\section{The Bradley--DMT limit and the Tabor parameter}

\subsection{Premises and conventions}

A sphere of radius $R$ faces a flat surface. A compressive load $P$ counts as positive, a pull as negative. Near the axis the undeformed gap grows as $r^2/2R$, which requires that all relevant radii $r$ be small compared with $R$.

The surfaces repel as a hard wall at separation $z_0$. At larger separation $h$ they attract with the van der Waals traction
\begin{equation}
\sigma(h)=\frac{2wz_0^2}{h^3},\qquad \int_{z_0}^{\infty}\sigma\,dh=w ,
\label{eq:law}
\end{equation}
so $w$ is the work of adhesion per area. The solids are isotropic, linearly elastic half-spaces without friction, with
\begin{equation}
\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.
\end{equation}
By Boussinesq's solution a normal pressure $q$ gives the two surfaces the summed displacement
\begin{equation}
u(\mathbf r)=\frac1{\pi E^*}\int\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r' .
\label{eq:bous}
\end{equation}

\subsection{Rigid sphere: Bradley's force}

Let the smallest separation be $D\ge z_0$. With $h=D+r^2/2R$ and $r\,dr=R\,dh$, the attraction is
\begin{equation}
F(D)=2\pi\int_0^\infty\sigma(h)\,r\,dr=2\pi R\int_D^\infty\sigma\,dh=2\pi wR\,\frac{z_0^2}{D^2}.
\label{eq:bradley}
\end{equation}
It decreases with $D$ and is largest at wall contact, $D=z_0$. The wall carries $P+2\pi wR$, which must not be negative. The rigid sphere therefore detaches at $P=-2\pi wR$.

\subsection{Elastic contact without adhesion}

Try $q=q_0\sqrt{1-r^2/a^2}$ for $r<a$. Use polar coordinates centred on the field point, so that the area element cancels the denominator of \eqref{eq:bous}. A chord at angle $\varphi$ to the radius has half-length $c$ with $c^2=a^2-r^2\sin^2\varphi$. Along it the pressure integrates to $(q_0/a)\,\pi c^2/2$. Hence, for $r<a$,
\begin{equation}
u=\frac{q_0}{2aE^*}\int_0^\pi(a^2-r^2\sin^2\varphi)\,d\varphi=\frac{\pi q_0}{4aE^*}(2a^2-r^2).
\end{equation}
Contact demands $u=\delta-r^2/2R$, where $\delta$ is the approach. Matching coefficients gives
\begin{equation}
q_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{a^2}{R},\qquad \int q\,d^2r=\frac{2\pi a^2q_0}{3}=\frac{4E^*a^3}{3R}.
\label{eq:hertz}
\end{equation}
For $r>a$ the chords that meet the disc have $|\sin\varphi|<a/r$. Integrating over these angles gives the extra gap $g=r^2/2R-\delta+u$ as
\begin{equation}
g(r)=\frac1{\pi R}\left[a\sqrt{r^2-a^2}+(r^2-2a^2)\arccos\frac ar\right].
\label{eq:gap}
\end{equation}
Its derivative is
\begin{equation}
\frac{dg}{dr}=\frac2{\pi R}\left[r\arccos\frac ar+\frac ar\sqrt{r^2-a^2}\right]>0 .
\end{equation}
Since $g(a)=0$, the surfaces do not overlap outside the contact.

\subsection{Adding the attraction: the DMT relation}

Define
\begin{equation}
\mu=\left(\frac{Rw^2}{E^{*2}z_0^3}\right)^{1/3}
\label{eq:tabor}
\end{equation}
and let $\mu\to0$ at a fixed value of $P/(wR)>-2\pi$. Assume first that the attraction adds to the load but leaves the profile \eqref{eq:gap} unchanged. Both assumptions below are then checked.

\emph{Size of the attraction.} The displacement $u$ is positive and does not exceed its central value $a^2/R$, because the convolution of two radially decreasing functions is radially decreasing. Thus $r^2/2R-a^2/R\le g\le r^2/2R$ outside the contact, while $g=0$ inside. The upper bound on the gap gives an attraction of at least $2\pi wR$. For the opposite bound, set $h=z_0$ for $r<\sqrt2\,a$ and use the lower bound on $g$ beyond. The inner disc contributes $2\pi a^2\sigma(z_0)=4\pi a^2w/z_0$ and the outside $2\pi wR$, so
\begin{equation}
1\le\frac{F_{\rm att}}{2\pi wR}\le1+\frac{2a^2}{Rz_0}.
\label{eq:bounds}
\end{equation}
If $F_{\rm att}=2\pi wR$, the wall force is $P+2\pi wR$, and \eqref{eq:hertz} gives
\begin{equation}
\boxed{a^3=\frac{3R}{4E^*}\,(P+2\pi wR)}
\label{eq:dmt}
\end{equation}
and therefore
\begin{equation}
\frac{a^2}{Rz_0}=\left[\frac34\left(\frac P{wR}+2\pi\right)\right]^{2/3}\mu .
\label{eq:eps}
\end{equation}
The bounds in \eqref{eq:bounds} close on 1 as $\mu\to0$, which confirms the assumed force.

\emph{Deformation by the attraction.} The attractive traction does not increase with $r$, so the displacement it causes is largest on the axis. For the gap $z_0+r^2/2R$, equation \eqref{eq:bous} gives there
\begin{equation}
u_{\rm att}(0)=\frac2{E^*}\int_0^\infty\sigma\,dr=\frac{3\pi}{2\sqrt2}\,\mu^{3/2}z_0 .
\label{eq:uatt}
\end{equation}
Replacing the gap by $z_0$ for $r<\sqrt2\,a$ adds at most $2\sqrt2\,a\,\sigma(z_0)/E^*$, which is of order $\mu^2z_0$. The contact depth $a^2/R$ is of order $\mu z_0$ by \eqref{eq:eps}. The adhesive displacement is thus smaller than both $z_0$ and the contact depth by factors that vanish with $\mu$. To leading order the profile and the traction are unchanged, and \eqref{eq:dmt} follows. As $a\to0$ it returns Bradley's detachment load $P=-2\pi wR$.

\subsection{The opposite limit and the neck height}

Now let the attraction have zero range, so that adhesion enters as an energy $-\pi a^2w$. This is the JKR premise. A pressure $p'/\sqrt{1-r^2/a^2}$ integrates to $\pi ap'$ along every chord. It therefore displaces the contact uniformly by $\pi ap'/E^*$ and carries the load $2\pi a^2p'$. A rigid shift of the contact at fixed $a$ thus has stiffness $2E^*a$. Starting from the state \eqref{eq:hertz} and shifting to an arbitrary $\delta$,
\begin{equation}
P=\frac{4E^*a^3}{3R}+2E^*a\left(\delta-\frac{a^2}R\right).
\label{eq:pjkr}
\end{equation}
The elastic energy is that of the starting state, $8E^*a^5/15R^2$, plus the work of the shift:
\begin{equation}
U=E^*\left(\delta^2a-\frac{2\delta a^3}{3R}+\frac{a^5}{5R^2}\right),\qquad
\left.\frac{\partial U}{\partial a}\right|_\delta=E^*\left(\delta-\frac{a^2}R\right)^2 .
\label{eq:energy}
\end{equation}
At fixed $\delta$ the sum $U-\pi a^2w$ is stationary when the derivative equals $2\pi aw$. The root with tension at the contact edge is
\begin{equation}
\delta=\frac{a^2}R-\sqrt{\frac{2\pi aw}{E^*}},\qquad
P=\frac{4E^*a^3}{3R}-\sqrt{8\pi wE^*a^3}.
\end{equation}
The minimum of $P$ over $a$ lies at $a^3=9\pi wR^2/8E^*$, where
\begin{equation}
P=-\frac32\pi wR,\qquad \delta=-\frac{a^2}{3R}.
\end{equation}
The surfaces are then drawn out by a neck of height $|\delta|$, and
\begin{equation}
\boxed{\frac{|\delta|}{z_0}=\frac13\left(\frac{9\pi}8\right)^{2/3}\mu}
\label{eq:neck}
\end{equation}
The Tabor parameter $\mu$ is thus the ratio of neck height to force range up to a numerical factor. The zero-range premise requires a neck much higher than $z_0$, hence large $\mu$; the DMT relation was obtained for $\mu\to0$. By convention the DMT label is used for $\mu$ below 0.1 and the JKR label for $\mu$ above 5. These cuts are labels, while the derivation concerns the two limits.

The scaled load $P/(wR)$ is plotted against the scaled contact radius $a/(wR^2/E^*)^{1/3}$ for contact without adhesion and for the DMT and JKR limits; in these variables the curves contain no further parameter. The DMT curve lies below the adhesionless one by the constant $2\pi$ and starts from its lowest load, $P=-2\pi wR$, at $a=0$. The JKR curve instead reaches its minimum, $P=-\frac32\pi wR$, at a finite contact radius.

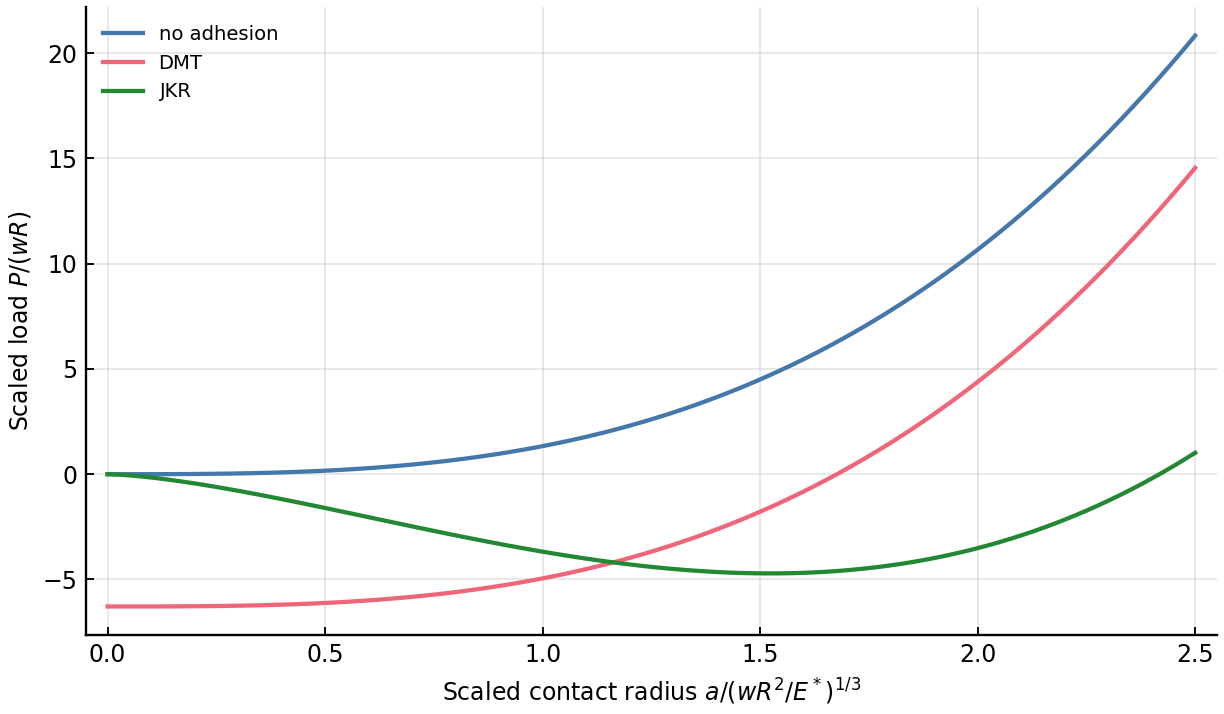

\subsection{Illustration: a platinum-coated probe on an oxide dielectric}

Treat the tip as platinum throughout and the oxide as a half-space. The compiled room-temperature constants of platinum listed by Blaschke are $C_{11}=$ 346.7 GPa, $C_{12}=$ 250.7 GPa and $C_{44}=$ 76.5 GPa. For an untextured polycrystal under uniform strain, the Voigt average gives
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3},\quad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad
\frac E{1-\nu^2}=4G\,\frac{K+G/3}{K+4G/3}.
\end{equation}
The last quantity is 215 GPa. For the model oxide the same quantity is assumed to be 75 GPa. Adding the reciprocals gives $E^*=$ 55.6 GPa.

Further assumed parameters are the tip radius $R=$ 10 nm, the work of adhesion $w=$ 0.03 J/m$^2$ and the force range $z_0=$ 0.4 nm. Equation \eqref{eq:tabor} then yields $\mu=$ 0.0357, which lies on the DMT side of the convention. The neck height from \eqref{eq:neck} would be 0.0276 $z_0$, less than the force range, so the JKR premise is not met.

The DMT detachment force is $2\pi wR=$ 1.88 nN. At zero load \eqref{eq:dmt} gives a contact radius $a=$ 0.634 nm. As a check on the assumed attraction, integrating \eqref{eq:law} over the gap \eqref{eq:gap} and the contact gives $F_{\rm att}/(2\pi wR)=$ 1.16, within the upper bound 1.20 from \eqref{eq:bounds}. These results belong to the model with the stated parameters.